\section*{Conductivity of strongest induction heating of a feed rod}

\paragraph{Statement and conventions.}
A long round rod of radius $a$ and uniform conductivity $\sigma$ stands in an axial magnetic field. The field at its surface has the fixed peak amplitude $H_0$ and angular frequency $\omega$. Fields are written $\mathrm{Re}[H(r)e^{i\omega t}]$, with $H_0$ real. The permeability is $\mu_0$, and the displacement current is dropped. The skin depth $d$ and a dimensionless conductivity $q$ are
\begin{equation}
d=\sqrt{\frac{2}{\omega\mu_0\sigma}},\qquad q=\omega\mu_0\sigma a^2=2\left(\frac{a}{d}\right)^2 .
\end{equation}
The mean power absorbed per unit length is written
\begin{equation}
P=\tfrac12\pi\omega\mu_0a^2H_0^2\,G(q).
\end{equation}
With $a$, $\omega$ and $H_0$ fixed, the prefactor is constant and $q\propto\sigma$, so the strongest heating lies at the maximum of $G$. The result is
\begin{equation}
\left(\frac{a}{d}\right)_{\max}=\sqrt{q_*/2}=\text{1.778},\qquad G(q_*)=\text{0.377} .
\end{equation}
For $a\ll d$ the power grows as $\sigma$; for $a\gg d$ it falls as $\sigma^{-1/2}$.

\paragraph{Why the surface field can be held fixed.}
Outside the rod there is no current, so $dH/dr=0$ between rod and coil. The axial field there is uniform and equals its value at the rod surface. Fixing its amplitude fixes the boundary value $H(a)=H_0$ for every $\sigma$.

\subsection*{First derivation: Joule heat and a power series}

\paragraph{The field equation.}
Amp\`ere's law gives the azimuthal current density $J=-H'$, where the prime is $d/dr$. With $E=J/\sigma$, Faraday's law $(rE)'/r=-i\omega\mu_0H$ becomes
\begin{equation}
\frac1r(rH')'=i\kappa^2H,\qquad \kappa^2=\omega\mu_0\sigma .
\end{equation}

\paragraph{The Joule integral can be done without Bessel identities.}
The mean heat per unit length is
\begin{equation}
P=\int_0^a\frac{|J|^2}{2\sigma}\,2\pi r\,dr=\frac{\pi}{\sigma}\int_0^a r|H'|^2dr .
\end{equation}
Differentiating $|H|^2=HH^*$ and using the field equation,
\begin{equation}
\bigl(r(|H|^2)'\bigr)'=2r|H'|^2+2\,\mathrm{Re}\bigl(i\kappa^2r|H|^2\bigr)=2r|H'|^2 ,
\end{equation}
because the last real part vanishes. Hence
\begin{equation}
P=\frac{\pi a}{2\sigma}\left.\frac{d|H|^2}{dr}\right|_{r=a}.
\end{equation}

\paragraph{The squared field has a real, positive series.}
The solution regular on the axis is $H=H_0M(\kappa^2r^2)/M(q)$, with
\begin{equation}
M(y)=\sum_{n=0}^{\infty}\frac{(iy/4)^n}{(n!)^2}.
\end{equation}
In $|M(q)|^2$ the coefficient of $(q/4)^N$ is
\begin{equation}
\frac{i^N}{(N!)^2}\sum_{l=0}^{N}(-1)^l\binom Nl^2 .
\end{equation}
The sum is zero for odd $N$ and $(-1)^k\binom{2k}{k}$ for $N=2k$. Therefore
\begin{equation}
D(q)=|M(q)|^2=\sum_{k=0}^{\infty}d_k\left(\frac q4\right)^{2k},\qquad d_k=\frac{1}{(k!)^2(2k)!}.
\end{equation}
Since $D\ge1$, the division by $M(q)$ is allowed. At the surface $r\,d/dr=2q\,d/dq$, so the formula for $P$ gives
\begin{equation}
P=\frac{\pi H_0^2}{\sigma}\,\frac{q}{D}\frac{dD}{dq},\qquad G=\frac{2}{D}\frac{dD}{dq}.
\end{equation}

\paragraph{There is one maximum.}
Put $s=q/4$ and let subscripts $s$ denote derivatives. The sign of $dG/dq$ is the sign of
\begin{equation}
N(s)=DD_{ss}-D_s^2=\sum_{m=1}^{\infty}c_ms^{2m-2}.
\end{equation}
Collecting products with $i+j=m$ and symmetrising in $i$ and $j$ gives
\begin{equation}
c_m=\sum_{i+j=m}d_id_j\left[2(i-j)^2-m\right],\qquad
d_id_j=\frac{\binom mi^2\binom{2m}{2i}}{(m!)^2(2m)!}.
\end{equation}
Here $c_1=1$. For $m\ge2$, first keep the weight $\binom{2m}{2i}$ alone. The binomial variance gives $\sum_k\binom{2m}{k}(k-m)^2=2^{2m}m/2$. The same sum with alternating signs vanishes, because a polynomial of degree 2 is annihilated by a finite difference of order $2m\ge4$. The even values $k=2i$ thus carry half of the sum, and since $i-j=2i-m$,
\begin{equation}
\sum_{i=0}^{m}\binom{2m}{2i}\left[2(i-j)^2-m\right]=0 .
\end{equation}
The bracket is negative at small $|i-j|$ and positive at large $|i-j|$. The remaining factor $\binom mi^2$ decreases strictly with $|i-j|$, so it gives the negative terms more weight. Hence $c_m<0$ for every $m\ge2$.

It follows that $N(s)$ starts at 1 and decreases strictly without bound. It has one zero, and $G$ rises before it and falls after it. The condition
\begin{equation}
D\,\frac{d^2D}{dq^2}=\left(\frac{dD}{dq}\right)^2
\end{equation}
has the root $q_*=$ 6.325, which gives $a/d=$ 1.778.

\paragraph{The two limits.}
For small $q$, $D=1+q^2/32+\dots$, so $G\to q/8$ and $P\propto\sigma$. For large $q$, use $M(q)=I_0(\sqrt{iq})$, where $I_0$ and $I_1$ are modified Bessel functions and the root has positive real part. Then
\begin{equation}
G=\frac2q\,\mathrm{Re}\left[\sqrt{iq}\,\frac{I_1(\sqrt{iq})}{I_0(\sqrt{iq})}\right]\longrightarrow\sqrt{\frac2q},
\end{equation}
since $I_1/I_0\to1$ along this direction. This is the fall as $\sigma^{-1/2}$.

The dimensionless power $G$ is plotted against $q$, which is proportional to $\sigma$ at fixed $a$, $\omega$ and $H_0$, together with the smaller of its two limiting forms. It follows $q/8$ at small $q$ and approaches $\sqrt{2/q}$ at large $q$. Where the two forms cross, $G$ lies well below both and passes through its rounded maximum at $q_*=$ 6.33.

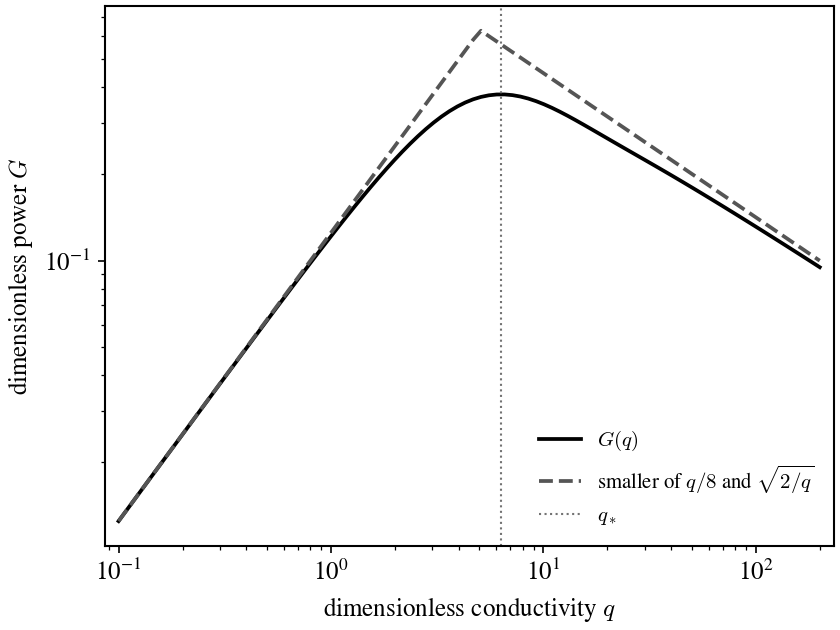

\subsection*{Second derivation: energy inflow and eddy-current modes}

\paragraph{Count the energy at the surface.}
Let $\Phi$ be the magnetic flux through the rod. Faraday's law around the surface gives $2\pi aE(a)=-i\omega\Phi$. The Poynting vector points along $+r$ when $E$ and $H$ have the same sign, so the mean inflow is
\begin{equation}
P=-\tfrac12\,2\pi a\,\mathrm{Re}[E(a)H_0]=-\tfrac12\omega H_0\,\mathrm{Im}\,\Phi .
\end{equation}
In the periodic state the stored energy returns to its value after each cycle, so this inflow is the heat.

\paragraph{Split off the applied field.}
Write $H=H_0+h$, with $h(a)=0$. Let $j_n$ be the positive zeros of $J_0$ in ascending order, and let $b_n=j_n^2$. The functions $J_0(j_nr/a)$ vanish at the surface and form a complete orthogonal set with weight $r$. With $\rho=r/a$,
\begin{equation}
1=\sum_n\frac{2}{j_nJ_1(j_n)}J_0(j_n\rho),\qquad 0<\rho<1 .
\end{equation}
The Laplacian multiplies each mode by $-b_n/a^2$. The equation $\nabla^2h-i\kappa^2h=i\kappa^2H_0$ therefore separates:
\begin{equation}
h=-H_0\sum_n\frac{2}{j_nJ_1(j_n)}\,\frac{iq}{b_n+iq}\,J_0(j_n\rho).
\end{equation}
Integration over the cross-section, with $\int_0^1\rho J_0(j_n\rho)d\rho=J_1(j_n)/j_n$, yields
\begin{equation}
\Phi=\mu_0\pi a^2H_0\left[1-\sum_n\frac{4}{b_n}\frac{iq}{b_n+iq}\right],\qquad
G=\sum_n\frac{4q}{b_n^2+q^2}.
\end{equation}
Each eddy-current mode absorbs most at its own $q=b_n$.

\paragraph{A sum rule for the modes.}
The function $v=(1-\rho^2)/4$ solves $-\nabla_\rho^2v=1$ with $v(1)=0$. Its mode coefficients are those of 1 divided by $b_n$. Integrating $\rho v$ directly and by modes gives
\begin{equation}
\frac1{16}=\sum_n\frac{2}{b_n^2},\qquad\text{so}\qquad \sum_n\frac1{b_n^2}=\frac1{32}.
\end{equation}

\paragraph{Where the sum peaks.}
Differentiation gives
\begin{equation}
\frac{dG}{dq}=4\sum_n\frac{b_n^2-q^2}{(b_n^2+q^2)^2},\qquad
\frac{d^2G}{dq^2}=8q\sum_n\frac{q^2-3b_n^2}{(b_n^2+q^2)^3}.
\end{equation}
The slope is positive for $0<q\le b_1$, and $G$ is strictly concave for $0<q<\sqrt3\,b_1$.

Next take $\sqrt3\,b_1\le q\le q_c$ with $q_c=$ 25. The terms $n\ge2$ in the slope sum are together smaller than $\sum_{n\ge2}b_n^{-2}=1/32-b_1^{-2}$. The size of the negative first term decreases with $q$ in this interval, so its least value is at $q_c$. There
\begin{equation}
\frac{q_c^2-b_1^2}{(q_c^2+b_1^2)^2}>\frac1{32}-\frac1{b_1^2},
\end{equation}
the two sides being 0.001364 and 0.001350. Hence $G$ falls throughout the interval. It has one maximum below $q_c$, and this lies between $b_1$ and $\sqrt3\,b_1$:
\begin{equation}
\text{1.70}<\left(\frac ad\right)_{\max}<\text{2.24} .
\end{equation}

\paragraph{No higher value beyond $q_c$.}
The function $u=\sqrt{x}\,J_0(x)$ obeys $u''+(1+1/4x^2)u=0$. The bracket decreases with $x$, so by Sturm's comparison theorem the gaps between successive positive zeros increase. The first gap, $j_2-j_1=$ 3.12, exceeds $j_1=$ 2.40. With $j_0=0$, all intervals $(j_{n-1},j_n)$ are therefore at least $j_1$ long. As $4q/(x^4+q^2)$ decreases with $x$,
\begin{equation}
G\le\frac1{j_1}\int_0^\infty\frac{4q\,dx}{x^4+q^2}=\frac{\pi}{j_1}\sqrt{\frac2q}.
\end{equation}
For $q\ge q_c$ this is at most 0.369, below the peak value 0.377. The maximum found is thus the highest value of $G$ for all $q>0$.

\paragraph{The number from the modes.}
Take six modes explicitly in $dG/dq=0$. For the others replace each term by $b_n^{-2}$ and sum them with the sum rule. The root is $q=$ 6.325, or $a/d=$ 1.778, in agreement with the first derivation.

\paragraph{The limits from the modes.}
For small $q$ the sum rule gives $G\to4q/32=q/8$. For large $q$ many zeros lie within $x\sim\sqrt q$, and their spacing tends to $\pi$. The sum becomes $1/\pi$ times the integral above, and $G\to\sqrt{2/q}$.

\subsection*{A boron-doped silicon rod}

\paragraph{From $a/d$ to doping.}
Consider a model of a heavily boron-doped silicon rod at room temperature, with $a=$ 5 mm, a frequency of 2.5 MHz and $H_0=$ 1000 A/m. The best conductivity is
\begin{equation}
\sigma_*=\frac{q_*}{\omega\mu_0a^2}=\text{128}\ \mathrm{S/cm},
\end{equation}
with a skin depth of 2.81 mm and an absorbed power of 293 W/m. Let the hole mobility have the assumed value 70 cm$^2$/(V\,s), and let each boron acceptor supply one hole. The model's boron density is then $\sigma_*/(e\mu_h)=$ 1.14 × 10¹⁹ cm$^{-3}$, where $e$ is the elementary charge and $\mu_h$ the mobility.

\paragraph{The dropped displacement current.}
Keeping it replaces $\sigma$ by $\sigma(1+i\eta)$ in the field equation, with $\eta=\omega\varepsilon_r\varepsilon_0/\sigma$. The compiled static dielectric constant of silicon, $\varepsilon_r=$ 11.7 (300 K, Ioffe Institute), gives $\eta=$ 1.3 × 10⁻⁷ at $\sigma_*$.

\paragraph{Power on either side of the peak.}
With $a$, $\omega$ and $H_0$ unchanged, the series for $D$ gives:

\begin{center}
\begin{tabular}{ccc}
$\sigma/\sigma_*$ & $a/d$ & $P/P_{\max}$\\ \hline
1/16 & 0.445 & 0.130\\
1/4 & 0.889 & 0.489\\
1 & 1.78 & 1\\
4 & 3.56 & 0.637\\
16 & 7.11 & 0.346
\end{tabular}
\end{center}

\paragraph{The peak belongs to conductivity, not to frequency.}
Since $\omega\mu_0a^2=q/\sigma$, the power is also
\begin{equation}
P=\frac{\pi H_0^2}{2\sigma}\,qG,\qquad qG=\sum_n\frac{4q^2}{b_n^2+q^2}.
\end{equation}
Every term of $qG$ increases with $q$. At fixed $\sigma$, $a$ and $H_0$, a higher frequency therefore raises the power, with no maximum at the same $a/d$.

\subsection*{What each route assumes}

\paragraph{Both routes.}
The rod is infinitely long, with uniform, real conductivity that depends neither on frequency nor on the heating. Its permeability is $\mu_0$, the displacement current is dropped, and the surface amplitude $H_0$ stays fixed as $\sigma$ changes.

\paragraph{First route.}
It takes the heat as the local Joule loss and requires a field regular on the axis. The maximum and its uniqueness follow from the signs of the series coefficients. The limit $I_1/I_0\to1$ enters in the high-conductivity law alone.

\paragraph{Second route.}
It takes the heat as the energy inflow, which requires a periodic steady state. It uses the completeness of the Bessel modes that vanish at the surface. Its proof of the highest maximum also uses the sum rule, Sturm's theorem and the numerical values of $j_1$ and $j_2$.